\section*{Energy loss in grazing reflection by many small collisions}

A Cl$^+$ ion of energy $E=100$ eV meets a SiO$_2$ sidewall at a glancing angle of 3 degrees, measured from the surface. How much energy does it lose to the wall atoms if several gentle collisions share the turning?

\subsection*{Premises}

The ion has mass $M_1=35.45$ amu. Every wall atom is given the mean mass of one Si (28.086 amu) and two O (15.999 amu), which is $M_2=20.03$ amu. Wall atoms are free and at rest before they are struck. Each collision is elastic and involves one fresh atom, and the ion flies straight between collisions. All deflections lie in one plane, so their signed angles add. The reflection is specular, so the total deflection $t$ is twice the glancing angle: 6 degrees, or $t=0.105$ rad. The number of collisions is an assumed parameter of the model, $n=5$.

For one collision with deflection $\theta$, let $x$ be the ion's final momentum divided by its initial momentum $p$. Conservation of energy and momentum gives
\begin{equation}
\frac{M_2}{M_1}\,(1-x^2)=1+x^2-2x\cos\theta .
\label{eq:cons}
\end{equation}
The root that tends to $x=1$ as $\theta\to0$ describes a gentle collision:
\begin{equation}
x(\theta)=\frac{\cos\theta+\sqrt{(M_2/M_1)^2-\sin^2\theta}}{1+M_2/M_1}.
\label{eq:root}
\end{equation}

\textbf{Predict.} Does the energy loss start with a term in $\theta$ or in $\theta^2$?

\textbf{Answer.} Equation~(\ref{eq:root}) is even in $\theta$, so the loss starts with $\theta^2$. Expansion of the cosine and the root gives $x=1-\tfrac12(M_1/M_2)\theta^2+O(\theta^4)$, and therefore
\begin{equation}
\frac{\Delta E}{E}=1-x^2=\frac{M_1}{M_2}\,\theta^2+O(\theta^4).
\label{eq:one}
\end{equation}
Here $\Delta E$ is the energy lost, counted positive. The struck atom carries it away as $q^2/(2M_2)$. With $E=p^2/(2M_1)$, the recoil momentum is $q=p\,|\theta|$ to leading order.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong. Look for the line that fails.}

The ion turns through $t$ in the course of $n$ collisions. Each collision costs a fraction given by equation~(\ref{eq:one}), and the fractions add. The deflection of the reflected ion is $t$, so
\begin{equation}
\left(\frac{\Delta E}{E}\right)_{\text{wrong}}
=\frac{M_1}{M_2}\sum_{i=1}^{n}t^2
=\frac{M_1}{M_2}\,n\,t^2 .
\label{eq:wrong}
\end{equation}
For $n=5$ this gives a loss of 9.71 eV.

\subsection*{The symptom}

\textbf{Predict.} Keep $t$ fixed and let $n$ grow. What does equation~(\ref{eq:wrong}) do, and can the ion pay for it?

\textbf{Answer.} The claimed loss grows in proportion to $n$. With the masses and angle above, it exceeds the ion's whole energy from $n=52$ onward. An ion cannot give atoms at rest more energy than it has.

The momentum balance shows the same fault at any $n>1$. Turning the ion through a small angle $t$ requires a transverse momentum $p\,t$, to leading order. Equation~(\ref{eq:wrong}) assigns a recoil momentum $p\,t$ to every one of the $n$ atoms. Their recoils all point into the wall, so together they would carry $n\,p\,t$, which is $n$ times what the ion gave up.

\subsection*{The faulty line}

The fault is the summand $t^2$ in equation~(\ref{eq:wrong}). Equation~(\ref{eq:one}) needs the deflection produced in the collision being counted. The attempt inserted the deflection of the whole reflection, and did so $n$ times.

\textbf{Predict.} Which quantity should stand in the sum, and which condition ties it to $t$?

\subsection*{The mended derivation}

Let collision $i$ deflect the ion by $\theta_i$. The condition is
\begin{equation}
\sum_{i=1}^{n}\theta_i=t .
\label{eq:constraint}
\end{equation}
Each collision multiplies the ion's energy by $x(\theta_i)^2$. Let all $\theta_i$ shrink in proportion to $t$. The product of these factors then gives
\begin{equation}
\frac{\Delta E}{E}=1-\prod_{i=1}^{n}x(\theta_i)^2
=\frac{M_1}{M_2}\sum_{i=1}^{n}\theta_i^2+O(t^4).
\label{eq:sum}
\end{equation}
The energy already lost before a later collision changes that collision's loss at order $t^4$, so it does not enter the leading term.

\textbf{Predict.} For fixed $t$ and $n$, which division of the turning makes the sum of squares smallest?

\textbf{Answer.} Measure each deflection from the mean value $t/n$. The cross terms cancel by equation~(\ref{eq:constraint}), which leaves
\begin{equation}
\sum_{i=1}^{n}\theta_i^2=\frac{t^2}{n}+\sum_{i=1}^{n}\left(\theta_i-\frac{t}{n}\right)^2 .
\label{eq:split}
\end{equation}
The last sum cannot be negative, and it vanishes when every $\theta_i$ equals $t/n$. Equal sharing therefore gives the least elastic loss at leading order:
\begin{equation}
\left(\frac{\Delta E}{E}\right)_{\min}=\frac{M_1}{M_2}\,\frac{t^2}{n}.
\label{eq:result}
\end{equation}
This is $1/n$ of the loss in a single gentle collision through $t$. The momentum balance now closes: each atom receives $p\,t/n$, and the $n$ atoms together receive $p\,t$.

\subsection*{The size of the error}

\textbf{Predict.} By what factor does the wrong answer exceed the right one: $n$ or $n^2$?

\textbf{Answer.} Dividing equation~(\ref{eq:wrong}) by equation~(\ref{eq:result}) gives $n^2$. One factor $n$ comes from the loss that should have fallen, and the other from the loss that was made to rise. For the chlorine ion at the model sidewall:

\begin{center}
\begin{tabular}{lcc}
\hline
Case & Loss fraction (\%) & Loss (eV) \\
\hline
One collision through $t$ & 1.94 & 1.94 \\
$n=5$, equal shares, correct & 0.388 & 0.388 \\
$n=5$, total deflection in each term, wrong & 9.71 & 9.71 \\
\hline
\end{tabular}
\end{center}

The slip overstates the loss by 9.32 eV, a factor of 25. As a check on the small-angle step, the product in equation~(\ref{eq:sum}), evaluated with the full root~(\ref{eq:root}) and equal shares, gives 0.388 eV. This agrees with equation~(\ref{eq:result}) within 1\%.

The plot below shows the losses from equations~(\ref{eq:wrong}) and~(\ref{eq:result}) against $n$, for $E=100$ eV and a fixed glancing angle of 3 degrees; the lines are guides between whole values of $n$. Both start from the same loss at $n=1$, then the correct loss falls while the wrong one climbs past the ion's whole energy.

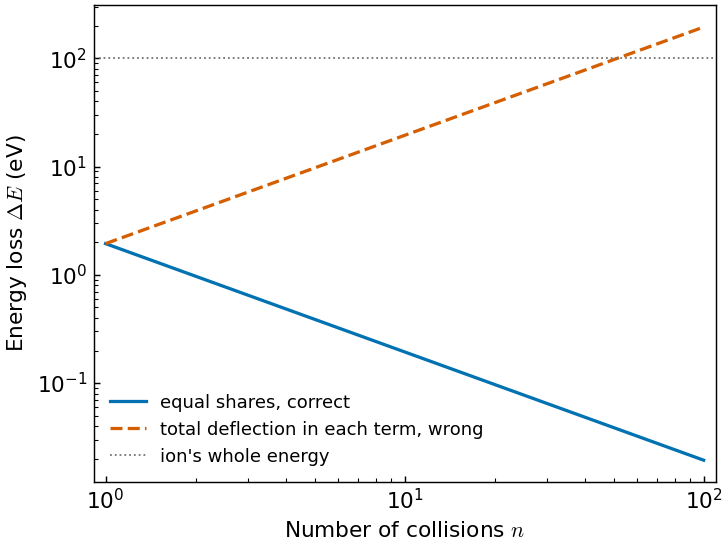

\subsection*{Try one yourself}

Three collisions deflect the ion by $t/2$, $t/4$ and $t/4$. Predict whether the loss lies above or below that of three equal deflections, then calculate the ratio.

\textbf{Solution.} The individual squares add to
\begin{equation}
\frac{t^2}{4}+\frac{t^2}{16}+\frac{t^2}{16}=\frac{3t^2}{8}.
\end{equation}
Equal shares give $t^2/3$. The uneven division costs $9/8$ of the minimum, in agreement with equation~(\ref{eq:split}).